# Radiation-limited heating of a thin membrane by a Gaussian beam

A stationary beam deposits power in a thin membrane in vacuum. Heat spreads along the membrane and leaves as thermal radiation from both faces. The steady temperature rise at the beam centre follows from the premises below.

## Premises and conventions

1. The membrane has thickness $d$ and constant thermal conductivity $k$, and obeys Fourier's law. It is unbounded in its plane; a finite radius is treated below.
2. Both faces are grey, with the same constant emissivity $\varepsilon$. They exchange radiation with black surroundings at temperature $T_0$.
3. The absorbed power $P$ is deposited uniformly in depth, with the areal density
$$q(r)=\frac{P}{\pi w^2}\,e^{-r^2/w^2}.$$
Here $w$ is the $1/e$ radius, so the standard deviation along one axis is $w/\sqrt2$. The integral of $q$ over the plane is $P$.
4. The temperature $T_0+\theta(r)$ is uniform through the thickness, and $\theta\to0$ far from the beam.
5. The rise is small, $\theta\ll T_0$, and the beam is narrow, $w\ll L$, where $L$ is the cooling length defined next.

## Heat balance and cooling length

For a unit area of membrane, in-plane conduction supplies $kd\,\nabla^2\theta$, the beam supplies $q$, and the two faces lose the net radiated flux. In the steady state
$$kd\,\nabla^2\theta+q-2\varepsilon\sigma\left[(T_0+\theta)^4-T_0^4\right]=0,\tag{1}$$
where $\sigma$ is the Stefan–Boltzmann constant. Expanding the fourth power gives
$$(T_0+\theta)^4-T_0^4=4T_0^3\theta\,[1+b(\theta)],\qquad b(\theta)=\frac{3\theta}{2T_0}+\frac{\theta^2}{T_0^2}+\frac{\theta^3}{4T_0^3}.\tag{2}$$
For $\theta\ll T_0$ the term $b$ is dropped. Each face then loses $h\theta$ with $h=4\varepsilon\sigma T_0^3$, and (1) becomes
$$\nabla^2\theta-\frac{\theta}{L^2}=-\frac{q}{kd},\qquad L=\sqrt{\frac{kd}{2h}}=\sqrt{\frac{kd}{8\varepsilon\sigma T_0^3}}.\tag{3}$$

Premise 4 can be checked against this length. The flux $h\theta$ through a face requires a depth gradient $h\theta/k$ there. Across half the thickness, a gradient of this size changes the temperature by the fraction $hd/(2k)=d^2/(4L^2)$ of $\theta$. Uniformity in depth therefore requires $d\ll L$.

## Solution of the linear problem

Define the spreading Gaussian
$$g(r,\tau)=\frac{e^{-r^2/(4\tau)}}{4\pi\tau},\qquad \nabla^2g=\frac{\partial g}{\partial\tau}.$$
The second relation follows by differentiation in two dimensions. The variable $\tau$ has the dimension of an area. The source is $q(r)=P\,g(r,w^2/4)$. Consider
$$\theta(r)=\frac{P}{kd}\int_0^\infty e^{-t/L^2}\,g\!\left(r,\tfrac{w^2}{4}+t\right)dt.\tag{4}$$
Because $w>0$, the integrand is smooth, and the exponential permits differentiation under the integral. Hence
$$\nabla^2\theta-\frac{\theta}{L^2}=\frac{P}{kd}\int_0^\infty\frac{\partial}{\partial t}\left[e^{-t/L^2}g\!\left(r,\tfrac{w^2}{4}+t\right)\right]dt=-\frac{P}{kd}\,g\!\left(r,\tfrac{w^2}{4}\right)=-\frac{q}{kd}.$$
So (4) solves (3). The difference of two axisymmetric solutions that are regular at the centre is $C\,I_0(r/L)$, with $I_0$ the modified Bessel function. This grows without bound unless $C=0$, so (4) is the required solution.

Put $s=w^2/(4L^2)$ and $u=s+t/L^2$. Then
$$\theta(r)=\frac{P}{4\pi kd}\,e^{s}\int_s^\infty \exp\!\left(-u-\frac{r^2}{4L^2u}\right)\frac{du}{u}.\tag{5}$$
The integrand is largest at $r=0$ for every $u$, so the peak lies at the beam centre:
$$\theta(0)=\frac{P}{4\pi kd}\,F(s),\qquad F(s)=e^sE_1(s),\qquad E_1(s)=\int_s^\infty\frac{e^{-u}}{u}\,du.\tag{6}$$

## Narrow-beam limit

Integration by parts gives
$$E_1(s)=-e^{-s}\ln s+\int_s^\infty e^{-u}\ln u\,du.$$
As $s\to0$, the last integral tends to $\Gamma'(1)=-\gamma$, where $\gamma$ is Euler's constant. Also $(1-e^{-s})\ln s\to0$. Therefore $E_1(s)+\ln s\to-\gamma$. Since the derivative of $E_1(s)+\ln s$ is $(1-e^{-s})/s$,
$$E_1(s)=\ln\frac1s-\gamma+\int_0^s\frac{1-e^{-u}}{u}\,du.$$
The last integrand lies between 0 and 1, so the integral lies between 0 and $s$. The factor $e^s$ in (6) adds a term of order $s\ln(1/s)$. Both corrections vanish as $s\to0$, and with $1/s=4L^2/w^2$ the peak rise is
$$\boxed{\;\theta(0)\simeq\frac{P}{4\pi kd}\left[\ln\frac{4L^2}{w^2}-\gamma\right],\qquad L=\sqrt{\frac{kd}{8\varepsilon\sigma T_0^3}}\;}\tag{7}$$

Since $L^2\propto1/\varepsilon$, doubling the emissivity lowers this peak by $P\ln2/(4\pi kd)$.

The narrow-beam limit replaces $F(s)$ in (6) by the bracket in (7), and the figure shows both against $w/L$, with the peak rise in units of $P/(4\pi kd)$. The curves merge towards small $w/L$, where the rise falls linearly with $\ln w$. At $w=L$ the limit gives 0.809 instead of 1.34, and for still wider beams it turns negative while the linear solution stays positive.

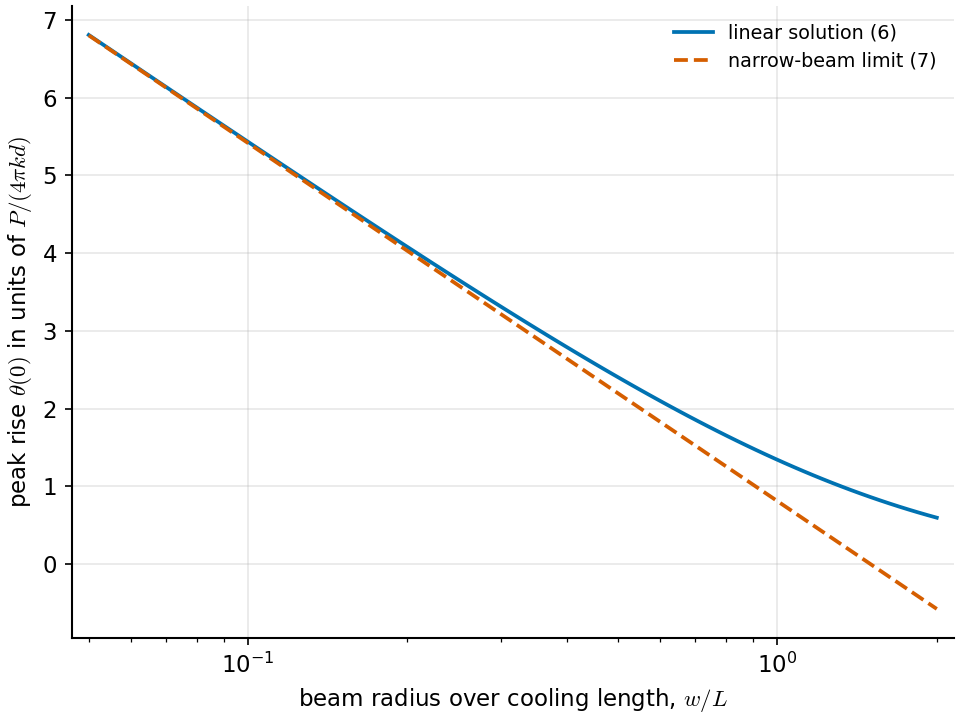

## Bound on the error of linearisation

Let $\vartheta$ be a smooth solution of the full balance (1) that vanishes at infinity, and let $\theta$ be the linear solution (4). With $S=q/(2h)$, equations (1) and (2) give
$$L^2\nabla^2\vartheta-[1+b(\vartheta)]\vartheta=-S.$$
At a negative minimum of $\vartheta$ the Laplacian would be non-negative and the net radiated loss negative. The left side would be positive, contrary to $-S<0$. Thus $\vartheta\ge0$.

The difference $v=\theta-\vartheta$ obeys $L^2\nabla^2v-v=-b(\vartheta)\vartheta\le0$. The same argument gives $v\ge0$, so $\vartheta\le\theta\le\theta(0)$. Since $b$ increases with its argument, $b(\vartheta)\le b_0$ with $b_0=b(\theta(0))$.

Now let $\theta'$ solve the linear problem with the loss coefficient raised by the factor $1+b_0$. Then
$$L^2\nabla^2(\vartheta-\theta')-(1+b_0)(\vartheta-\theta')=[b(\vartheta)-b_0]\,\vartheta\le0,$$
and hence $\vartheta\ge\theta'$. The peak of $\theta'$ is (6) with $s$ replaced by $(1+b_0)s$. Because $F'(s)=F(s)-1/s>-1/s$, integration from $s$ to $(1+b_0)s$ yields
$$0\le\theta(0)-\vartheta(0)\le\frac{P}{4\pi kd}\ln(1+b_0).\tag{8}$$

## Bound on the effect of a finite radius

Let the membrane be a disc of radius $R$ with its rim held at $T_0$, and keep the source $q(r)$ inside it. The linear solution is
$$\theta_R(r)=\theta(r)-\theta(R)\,\frac{I_0(r/L)}{I_0(R/L)},$$
because the added term solves the source-free equation and the sum vanishes at $r=R$. Extending the integral in (5) down to $u=0$ increases it to $2K_0(R/L)$ at $r=R$, where $K_0$ is the decaying modified Bessel function. Hence
$$0\le\theta(0)-\theta_R(0)\le\frac{P}{2\pi kd}\,e^s\,\frac{K_0(R/L)}{I_0(R/L)}.\tag{9}$$
A membrane is large in the sense of (7) when this bound is small compared with $\theta(0)$.

## Numerical illustration

Take a model silicon nitride membrane of thickness 100 nm in surroundings at 300 K. A stationary 100 keV beam carries 20 nA and has $w=$ 50 nm. The model uses an assumed conductivity of 3 W/(m K), an assumed emissivity of 0.1, and an assumed mean absorbed energy of 100 eV per incident electron.

**Absorbed power.** Multiplying the electron rate by the absorbed energy per electron gives $P=$ 2 µW. This is 0.100 percent of the incident beam power.

**Cooling length.** Equation (3) gives $L=$ 0.495 mm. Thus $w/L=$ 1.01 × 10⁻⁴ and $d/L=$ 2.02 × 10⁻⁴, which meets the conditions $w\ll L$ and $d\ll L$.

**Peak rise.** The prefactor $P/(4\pi kd)$ is 0.531 K and the bracket in (7) is 19.2. Their product is
$$\theta(0)=10.2\ \mathrm{K}.$$

**Bounds.** Here $\theta(0)/T_0=$ 0.0340. By (8), linearisation overstates the peak by at most 0.0270 K. For a disc of radius 2 mm, (9) limits the reduction by the cold rim to 9.66 × 10⁻⁴ K. Each bound is less than one hundredth of the peak rise.

**Sensitivity to emissivity.** Doubling the assumed emissivity lowers the peak by 0.368 K. These temperatures are results of the model with its assumed parameters.